Halide pressure ceiling for a metal free of solid subhalide

1. Result

A metal M is in contact with a gas that contains its volatile halide MXₙ. A lower halide MXₖ, with 0 < k < n, can form as a separate solid. The reaction that decides between bare metal and subhalide is

MXₙ(g) + (n/k − 1) M(s) = (n/k) MXₖ(s)   (1)

Let ΔG° be its standard reaction Gibbs energy per mole of MXₙ consumed. If gas and metal are in equilibrium, the metal is free of solid MXₖ exactly when

p(MXₙ) < p_c,  p_c = p° exp(ΔG°/RT),  p° = 1 bar   (2)

The ceiling p_c depends on temperature and on the pair of halides, but not on the hydrogen pressure. Hydrogen does set the HX pressure that goes with the ceiling, and it enters the criterion itself once the gas is out of equilibrium with the metal. Both statements are derived below.

2. Premises and symbols

(a) The temperature T is uniform and fixed.

(b) The gas is an ideal mixture. Each species i has the chemical potential μᵢ = μᵢ° + RT ln(pᵢ/p°), where pᵢ is its own partial pressure.

(c) M and MXₖ are pure solids of fixed composition. Their chemical potentials are taken at their standard values, μ_M° and μₖ°, so the effect of total pressure on the solids is left out. In particular, hydrogen neither dissolves in the metal nor forms a hydride.

(d) The gas is a large reservoir: its partial pressures at the surface stay constant while the solids react.

(e) The solids reach the state of lowest Gibbs energy. No nucleation barrier or slow surface step holds them back.

Reduced pressures keep the formulas short:

P = p(MXₙ)/p°,  h = p(H₂)/p°,  y = p(HX)/p°,  P_c = p_c/p°

P refers to the molecule MXₙ at the surface. It is neither the total halide pressure nor the feed pressure. Other gas species may be present; by premise (b) they do not alter the relation between μ(MXₙ) and P.

3. Balance of the reaction

The coefficients of (1) follow from two atom counts. Consume one MXₙ and form z units of MXₖ. The halogen balance requires n = zk, hence z = n/k. The metal balance requires 1 + w = z, where w is the amount of solid metal consumed, hence w = n/k − 1. Since k < n, w is positive: metal is consumed when the subhalide forms.

The standard reaction Gibbs energy is therefore

ΔG° = (n/k) μₖ° − μ°(MXₙ) − (n/k − 1) μ_M°   (3)

4. Driving force and ceiling

Let reaction (1) advance by dξ moles. At constant temperature and total pressure the Gibbs energy of gas plus solids changes by the sum of μ dN over all substances:

dG = [(n/k) μₖ° − μ(MXₙ) − (n/k − 1) μ_M°] dξ

Define the affinity A₁ by dG = −A₁ dξ. Inserting μ(MXₙ) = μ°(MXₙ) + RT ln P and using (3) gives

A₁ = μ(MXₙ) + (n/k − 1) μ_M° − (n/k) μₖ°
  = RT ln P − ΔG°   (4)

The affinity vanishes at ln P = ΔG°/RT. This defines

P_c = exp(ΔG°/RT)   (5)

and turns (4) into

A₁ = RT ln(P/P_c)   (6)

The sign in the exponent can be checked from the equilibrium constant. The gaseous halide stands on the left of (1) and both solids have unit activity, so K₁ = 1/P_c. With K₁ = exp(−ΔG°/RT), this again gives (5). A more negative ΔG° means a more stable subhalide and a lower ceiling.

By premise (d), A₁ stays constant as the solids react, so G is linear in ξ. There are three cases.

• P < P_c: A₁ is negative. Forming MXₖ raises G, and any MXₖ present lowers G by reacting back to metal and MXₙ. The final state contains no MXₖ.

• P = P_c: A₁ is zero. Metal and MXₖ coexist in any proportion.

• P > P_c: A₁ is positive. Metal in contact with the gas lowers G by turning into MXₖ.

For reaction (1), freedom from subhalide thus requires the strict inequality P < P_c, and the inequality is also sufficient. It remains to show that reactions involving hydrogen do not change the verdict.

5. Gas–metal equilibrium

Hydrogen and the hydrogen halide exchange halogen with the metal through

MXₙ(g) + (n/2) H₂(g) = M(s) + n HX(g)   (7)

Let ΔG_red be the standard Gibbs energy of (7) and K_red = exp(−ΔG_red/RT). Gas–metal equilibrium means that (7) is balanced:

yⁿ = K_red P h^(n/2)   (8)

This is one equation for three pressures. P and h can therefore be chosen independently, and y follows. That gives the question a definite meaning: if h is changed, does the value of P at which MXₖ appears change with it?

It is convenient to define the chemical potential at which the H₂/HX mixture supplies halogen:

μ_X = μ(HX) − ½ μ(H₂)

In this notation the balance of (7) reads μ(MXₙ) = μ_M° + n μ_X, or

μ_X = [μ(MXₙ) − μ_M°]/n   (9)

6. All routes to the subhalide agree

One mole of MXₖ can take its metal partly from the solid and partly from the gas. Let β be the share that comes from MXₙ. This share brings nβ moles of halogen, and the H₂/HX mixture supplies the remaining k − nβ:

(1 − β) M(s) + β MXₙ(g) + (k − nβ) [HX − ½ H₂](g) = MXₖ(s)   (10)

A positive coefficient k − nβ means that HX is consumed and H₂ released; a negative one means the reverse. The metal count is (1 − β) + β = 1, the halogen count is nβ + k − nβ = k, and hydrogen cancels within the bracket. Three values of β give familiar reactions:

• β = k/n: reaction (1), divided by n/k. Hydrogen takes no part.

• β = 0: M + k HX = MXₖ + (k/2) H₂. The metal is attacked by HX.

• β = 1: MXₙ + ((n − k)/2) H₂ = MXₖ + (n − k) HX. The gas is reduced only as far as the subhalide.

The affinity of (10), per mole of MXₖ, is

A(β) = (1 − β) μ_M° + β μ(MXₙ) + (k − nβ) μ_X − μₖ°

Insert (9) and collect terms. The factor of μ_M° is 1 − β − (k − nβ)/n = 1 − k/n. The factor of μ(MXₙ) is β + (k − nβ)/n = k/n. Both are free of β, so

A(β) = (k/n) μ(MXₙ) + (1 − k/n) μ_M° − μₖ°
   = (k/n) A₁
   = (k/n) RT ln(P/P_c)   (11)

At gas–metal equilibrium every route has the same affinity. Its sign is fixed by P/P_c, and neither h nor y appears. This proves (2) and its independence of hydrogen pressure.

Equation (11) also tells how far the system is from forming the subhalide. Write the affinity as RT ln aₖ, where aₖ is the activity of MXₖ imposed by gas and metal, relative to the pure solid. Then

aₖ = (P/P_c)^(k/n)   (12)

The ceiling is the pressure at which this activity reaches 1.

If a second solid subhalide with another value of k exists, the same derivation gives it a ceiling of its own. The metal is then free of both solids below the lower of the two ceilings.

7. What hydrogen does change

Hydrogen fixes the HX pressure at the ceiling. To see this, take the route β = 0,

M(s) + k HX(g) = MXₖ(s) + (k/2) H₂(g)   (13)

with standard Gibbs energy ΔG_hal. Its balance is h^(k/2)/y^k = exp(−ΔG_hal/RT), so metal and MXₖ coexist at

y_c = h^(1/2) exp(ΔG_hal/(kRT))   (14)

The HX ceiling grows as the square root of the hydrogen pressure. Now compute the MXₙ pressure that belongs to it. Solving (8) for P and inserting (14) gives

P = y_cⁿ/(K_red h^(n/2))
 = h^(n/2) exp(nΔG_hal/(kRT)) exp(ΔG_red/RT)/h^(n/2)
 = exp{[ΔG_red + (n/k) ΔG_hal]/RT}

The powers of h cancel. Adding reaction (7) to n/k times reaction (13) removes H₂ and HX and leaves reaction (1). Hence

ΔG° = ΔG_red + (n/k) ΔG_hal   (15)

and the pressure just found is P_c. This second derivation uses two hydrogen reactions and arrives at the same hydrogen-free ceiling.

The actual MXₙ pressure must be kept apart from its ceiling. If y is held fixed while the gas stays in equilibrium with the metal, (8) gives P = yⁿ/(K_red h^(n/2)). More hydrogen then lowers P and moves the system away from the subhalide, while P_c stays where it was.

8. Gas out of equilibrium with the metal

Deposition needs a gas in which (7) has a driving force towards metal. Define the metal activity imposed by the gas as

a = K_red P h^(n/2)/yⁿ   (16)

The affinity of (7) is RT ln a. Metal is deposited for a > 1 and etched for a < 1; a = 1 is gas–metal equilibrium. In place of (9) one has

μ_X = [μ(MXₙ) − μ_M° − RT ln a]/n

Compared with section 6, the term (k − nβ) μ_X contributes an extra −(k − nβ)(RT ln a)/n, so that

A(β) = (k/n) RT ln(P/P_c) + (β − k/n) RT ln a   (17)

The routes now differ. Consider those that produce neither metal nor MXₙ as by-products, which means 0 ≤ β ≤ 1. Since A(β) is linear in β, its largest value lies at an end of this interval. All these routes are closed when that largest value is negative.

For a > 1 the largest value is at β = 1. Setting A(1) < 0 and multiplying by n/(kRT) gives

P < P_c a^(−(n/k − 1))   (depositing gas)   (18)

For a < 1 the largest value is at β = 0, and A(0) < 0 gives

P < a P_c   (etching gas)   (19)

Both bounds lie below P_c and meet it at a = 1. Because a contains h and y, hydrogen now matters. The condition P < P_c remains necessary, but it is sufficient for all these routes only at gas–metal equilibrium.

9. Numerical illustration: Ti under TiI₄ against solid TiI₂

Here n = 4 and k = 2, so reaction (1) becomes

TiI₄(g) + Ti(s) = 2 TiI₂(s)

The temperature is 800 K. The calculation treats a model Ti–I system in which TiI₂ is the sole solid iodide. Two standard Gibbs energies at this temperature are assumed, each per mole of TiI₄:

ΔG° = −80 kJ/mol (assumed), for the reaction above
ΔG_red = 260 kJ/mol (assumed), for TiI₄ + 2 H₂ = Ti + 4 HI

All results below belong to this model.

Ceiling. The exponent is ΔG°/RT = −12.03, and (2) gives

p_c = 5.98 × 10⁻⁶ bar = 0.598 Pa

Role of hydrogen. Equation (15) gives ΔG_hal = ½(ΔG° − ΔG_red) = −170 kJ/mol for Ti + 2 HI = TiI₂ + H₂. For three hydrogen pressures, (14) gives the HI pressure at which Ti and TiI₂ coexist, and (8) then gives the TiI₄ pressure:

• p(H₂) = 0.01 bar: p(HI) = 0.0282 Pa, p(TiI₄) = 0.598 Pa
• p(H₂) = 0.1 bar: p(HI) = 0.0892 Pa, p(TiI₄) = 0.598 Pa
• p(H₂) = 1 bar: p(HI) = 0.282 Pa, p(TiI₄) = 0.598 Pa

The HI pressure follows the square root of the hydrogen pressure. The TiI₄ ceiling stays the same.

A trial gas. Let p(TiI₄) be 0.2 Pa. This lies below the ceiling. At gas–metal equilibrium the activity of TiI₂ is, by (12), (p/p_c)^(1/2) = 0.578, so the metal is free of solid TiI₂.

Now keep this TiI₄ pressure, set p(H₂) to 1 bar, and lower the HI pressure until the gas imposes a metal activity of a = 10. By (16) this requires p(HI) = 0.121 Pa. With n/k − 1 = 1, the bound (18) falls to p_c/a = 0.0598 Pa. The trial pressure exceeds it, and TiI₄ + H₂ = TiI₂ + 2 HI has the positive affinity 0.604 RT. The same TiI₄ pressure that leaves the metal free of subhalide at equilibrium allows solid TiI₂ to form from this depositing gas.

The limits for the three routes to TiI₂ meet at a = 1 and separate on either side, where the lowest line is the bound on a gas that forms no solid TiI₂. Each line gives the TiI₄ pressure below which its route is closed, plotted against the metal activity a for the model system at 800 K. The trial pressure of 0.2 Pa lies below all three lines at a = 1, but at a = 10 it lies above the limit for TiI₄ + H₂.

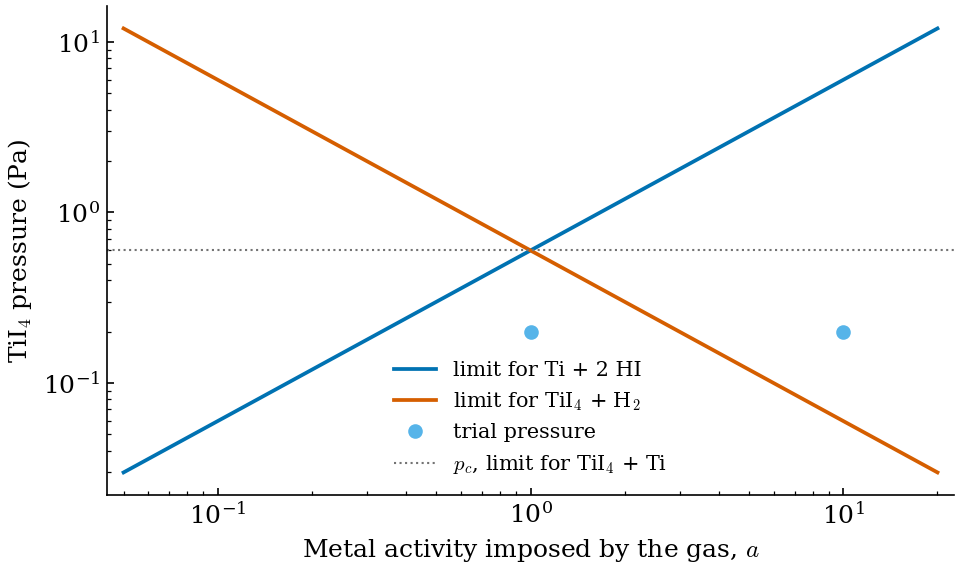

